# Setting the oxygen chemical potential with steam and hydrogen

A solid exchanging oxygen with a steam–hydrogen mixture takes an atom from H₂O and leaves H₂ behind. At equilibrium, its oxygen chemical potential $\mu_{\rm O}$, the free energy per added oxygen atom, is therefore the difference between the chemical potentials of the two gases. We varied the amount of gas, its composition and the temperature to see which of them control $\mu_{\rm O}$.

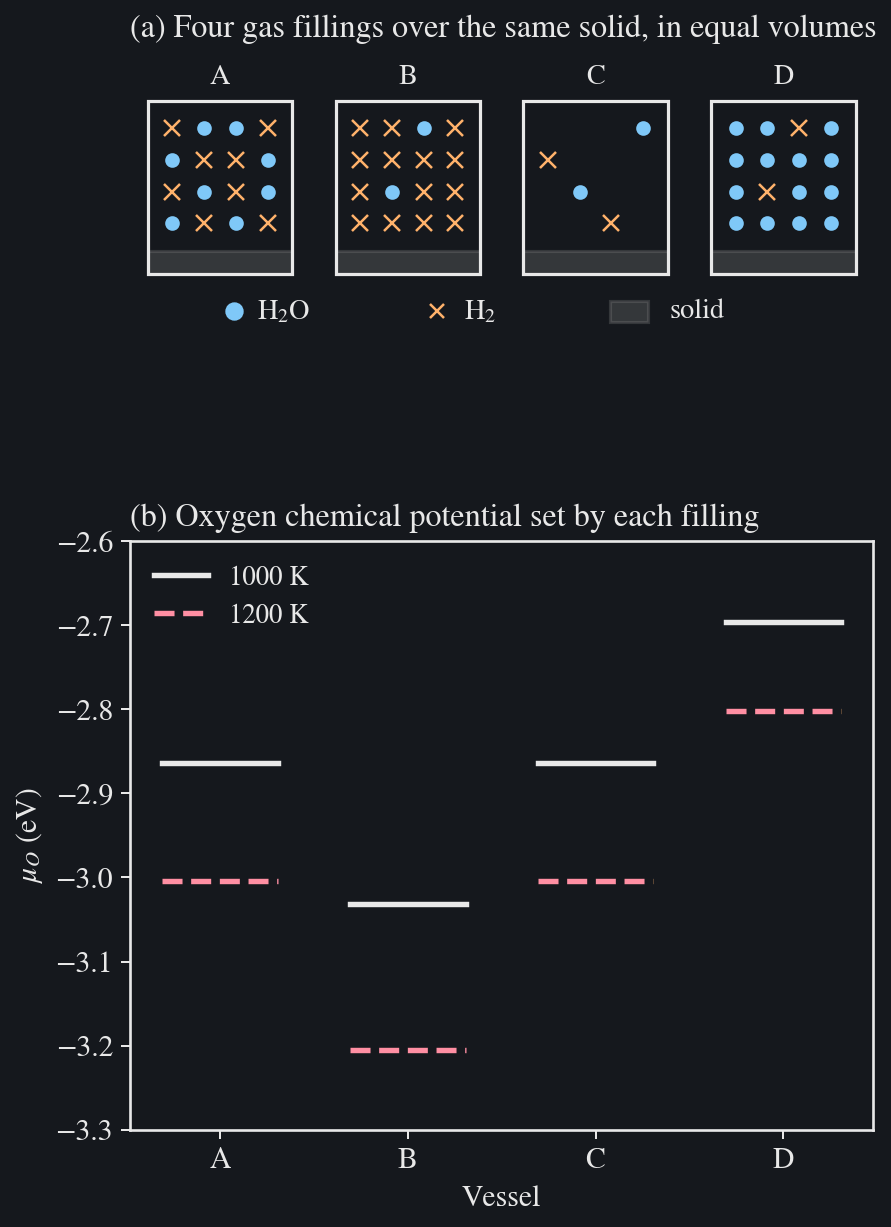

**Figure 1.** (a) Schematic gas fillings; symbol counts represent relative amounts, not actual numbers of molecules. (b) Equilibrium $\mu_{\rm O}$ for each filling at two temperatures, from ideal-gas statistical mechanics with PBE0 electronic energies and MP2 geometries and vibrations. Zero is half the ground-level energy of O₂. The solid is assumed to take up oxygen but no hydrogen.

Vessels A and C isolate the effect of dilution. C holds a quarter as much gas, yet its bars in panel b match those of A: both partial pressures fall by the same factor, which cancels in the difference. Dilution does cost capacity. If the solid takes up a given small amount of oxygen, the steam-to-hydrogen ratio $r$ shifts about four times as far in C as in A.

Composition does move the level, through a term $kT\ln r$, where $k$ is Boltzmann's constant and $T$ the temperature. The solid white bars of A and D are about 0.17 eV apart. Dividing by $kT=0.086$ eV and taking the exponential gives a ratio of about 7, which can be checked by counting circles and crosses in D. Exchanging the two counts, as in B, reverses the sign of the logarithm and puts the bar equally far below A.

Temperature acts twice. In A, where the logarithm is zero, heating from 1000 to 1200 K lowers $\mu_{\rm O}$ by 0.14 eV. It also stretches the spacing between fillings by a factor of 1.2, so the drop from white to pink is largest in the hydrogen-rich vessel and smallest in the steam-rich one.

The two settings can therefore be traded. To restore A's 1000 K level at 1200 K, the logarithmic term must supply the lost 0.14 eV. With $kT=0.103$ eV, this requires $r=e^{0.14/0.103}\approx 4$, a mixture between A and D. This holds $\mu_{\rm O}$ fixed, but not necessarily the solid's oxygen content, because the solid's own free energy also changes with temperature.

Using the measured reaction energy for steam formation would lower all eight bars by 0.23 eV. The spacings, and hence the compensating ratio, would stay the same.